# Centring errors of a mirror train, inferred from its throughput

**What is premised.** Let $x$ be the wavelength minus its nominal value. Collector, illuminator, mask and projection optics supply $M=11$ reflections, all modelled alike, each at a fixed angle and polarisation:

$$R_i(x)=R_0\exp\left[-\frac{(x-\delta_i)^2}{2s^2}\right].$$

The centre errors $\delta_i$ are independent Gaussian variables of mean zero and rms $\sigma$. The spectral throughput is $T(x)=\prod_i R_i(x)$. The source spectrum is flat, so the band-integrated throughput is $I=\int T\,dx$, taken over the whole $x$ axis. Angle brackets average over trains, each built with fresh errors.

**What is given.** The following data on $N=6$ trains are made for the exercise and rounded. The peak reflectivity of one mirror is $R_0$ = 0.680 ± 0.003. One rms bandwidth, $w$ = 75 ± 1 pm, describes each of the six spectra.

| Train $j$ | 1 | 2 | 3 | 4 | 5 | 6 |
|---|---|---|---|---|---|---|
| $I_j$ (pm) | 2.09 | 1.67 | 2.32 | 1.99 | 2.18 | 1.89 |
| Centroid $c_j$ (pm) | 12 | −25 | 10 | 21 | −11 | −17 |

The $I_j$ share a relative calibration error $u_{\rm cal}$ = 0.01, and each has a reading error $u_I$ = 0.01 pm. Each centroid has a reading error $u_c$ = 1 pm. All uncertainties $u$ are independent standard deviations. Wanted are $s$, $\sigma$ and the mean throughput relative to matched mirrors.

**Why the bandwidth does not reveal $\sigma$.** Put $c=\sum_i\delta_i/M$ and $Q=\sum_i(\delta_i-c)^2$. The cross terms sum to zero in $\sum_i(x-\delta_i)^2=M(x-c)^2+Q$, so

$$T(x)=R_0^M e^{-L}\exp\left[-\frac{(x-c)^2}{2w^2}\right],\qquad w=\frac{s}{\sqrt M},\qquad L=\frac{Q}{2s^2}.$$

Centring errors shift and lower the curve and leave its width unchanged. Integration gives

$$I=I_0e^{-L},\qquad I_0=\sqrt{2\pi}\,R_0^M w,$$

where $I_0$ belongs to $M$ matched mirrors. The data yield $s=\sqrt M\,w$ = 248.7 ± 3.3 pm and $I_0$ = 2.70 pm.

**Where $M-1$ comes from.** Express the vector of the $\delta_i/\sigma$ in an orthonormal basis whose last axis points along $(1,\dots,1)$. Its components $z_k$ are again independent standard normal variables, and

$$c=\frac{\sigma z_M}{\sqrt M},\qquad L=\frac r2\sum_{k=1}^{M-1}z_k^2,\qquad r=\frac{\sigma^2}{s^2}.$$

Each term of $L$ contributes the Gaussian integral $\langle e^{-rz^2/2}\rangle=(1+r)^{-1/2}$. Hence

$$F=\frac{\langle I\rangle}{I_0}=\left(1+\frac{\sigma^2}{s^2}\right)^{-(M-1)/2}.$$

The remaining direction is a common shift of all peaks, which leaves $I$ unchanged under a flat source.

Each of the $M-1$ terms of $L$ multiplies the mean throughput by $(1+r)^{-1/2}$, so at a fixed mirror width $s$ = 248.7 pm the plotted $F$ falls faster with $\sigma$ the longer the train. The curve for $M=2$ is a single such factor, and those for $M=6$ and $M=11$ are its fifth and tenth powers. The marked lines show where the data, inverted below, place the present trains: $\sigma$ = 60.4 pm and $F$ = 0.751.

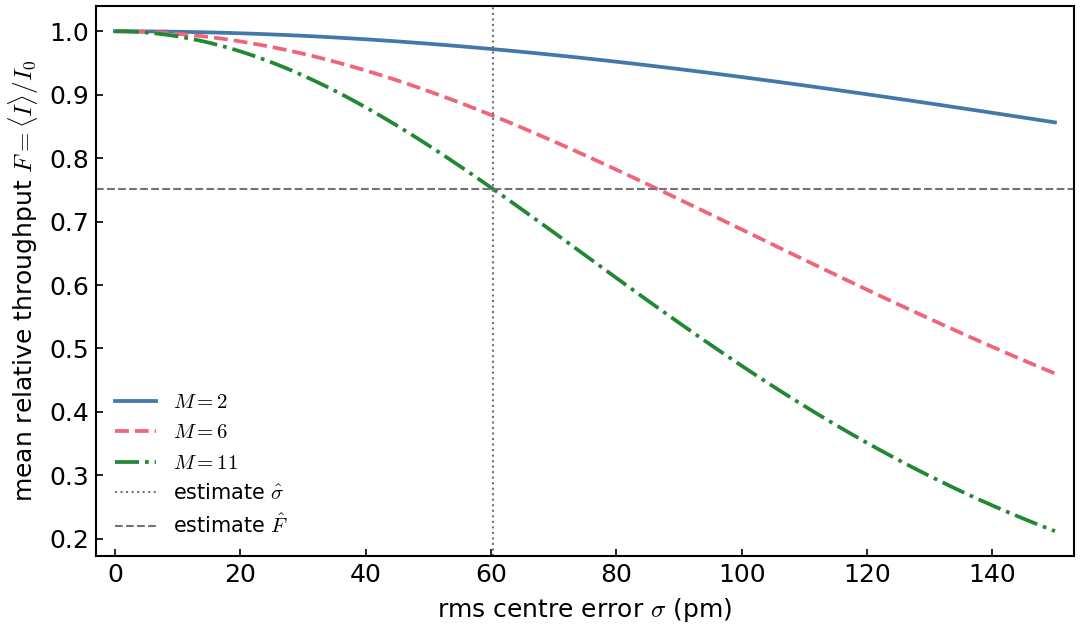

**Which width to read.** Averaging $R_i$ convolves two Gaussians and gives variance $s^2+\sigma^2$. By independence $\langle T\rangle=\langle R_i\rangle^M$, whose rms width is $w\sqrt{1+r}$. The datum $w$ must therefore be read from each spectrum about its own centroid, before any averaging.

**How to invert.** Since $\langle z^2\rangle=1$ and $z^2$ has variance 2, the loss exponent $L$ has mean $(M-1)r/2$ and relative standard deviation $\sqrt{2/(M-1)}$. Equating this mean to the sample mean gives the estimates, marked by hats:

$$\bar L=\frac1N\sum_j\ln\frac{I_0}{I_j},\qquad \hat r=\frac{2\bar L}{M-1},\qquad \hat\sigma=w\sqrt{\frac{2M\bar L}{M-1}}.$$

Here $\bar L$ = 0.295, $\hat r$ = 0.0590 and $\hat\sigma$ = 60.4 pm.

**How the errors carry through.** All errors are propagated to first order:

$$d\bar L=M\frac{dR_0}{R_0}+\frac{dw}{w}-\frac1N\sum_j\frac{dI_j}{I_j},\qquad \frac{d\hat\sigma}{\hat\sigma}=\frac{dw}{w}+\frac{d\bar L}{2\bar L}.$$

The bandwidth enters twice, so its two coefficients add before squaring. The finite sample gives $\bar L$ a further relative error $\sqrt{2/[N(M-1)]}$, even with error-free instruments.

| Source | Relative error of $\hat\sigma$ | Value (%) |
|---|---|---|
| Peak reflectivity | $\frac{M}{2\bar L}\frac{u_{R_0}}{R_0}$ | 8.2 |
| Bandwidth | $\left(1+\frac1{2\bar L}\right)\frac{u_w}{w}$ | 3.6 |
| Calibration | $\frac{u_{\rm cal}}{2\bar L}$ | 1.7 |
| Readings | $\frac{u_I}{2N\bar L}\sqrt{\sum_j I_j^{-2}}$ | 0.35 |
| Finite sample | $1/\sqrt{2N(M-1)}$ | 9.1 |

Addition in quadrature gives $\hat\sigma$ = 60.4 ± 7.8 pm. A relative error of $R_0$ is magnified 18.7 times, because an overestimated reflectivity is booked as centring loss at every reflection. More trains reduce the last two entries; at fixed $\bar L$ the first three leave 9.1%.

**How well the mean factor is known.** From $\hat F=(1+\hat r)^{-(M-1)/2}$ follows

$$\frac{d\hat F}{\hat F}=-\frac{d\bar L}{1+\hat r}.$$

The terms of $d\bar L$ and the sampling error combine to $u_{\bar L}$ = 0.074. Thus $\hat F$ = 0.751 ± 0.053.

**A check that needs no reflectivity.** The centroid has $\langle c^2\rangle=\sigma^2/M$, which supplies a second estimate. Sampling and reading errors give its uncertainty:

$$\hat\sigma_c=\sqrt{\frac MN\sum_j c_j^2},\qquad u^2(\hat\sigma_c)=\frac{\hat\sigma_c^2}{2N}+\frac MN u_c^2.$$

The result is 56.2 ± 16.3 pm. The two estimates are independent, since $c$ depends on $z_M$ and $L$ on the other components. They differ by 4.3 pm, less than their combined uncertainty of 18.0 pm. Within the model, one value of $\sigma$ accounts for both the lost throughput and the scatter of the centroids.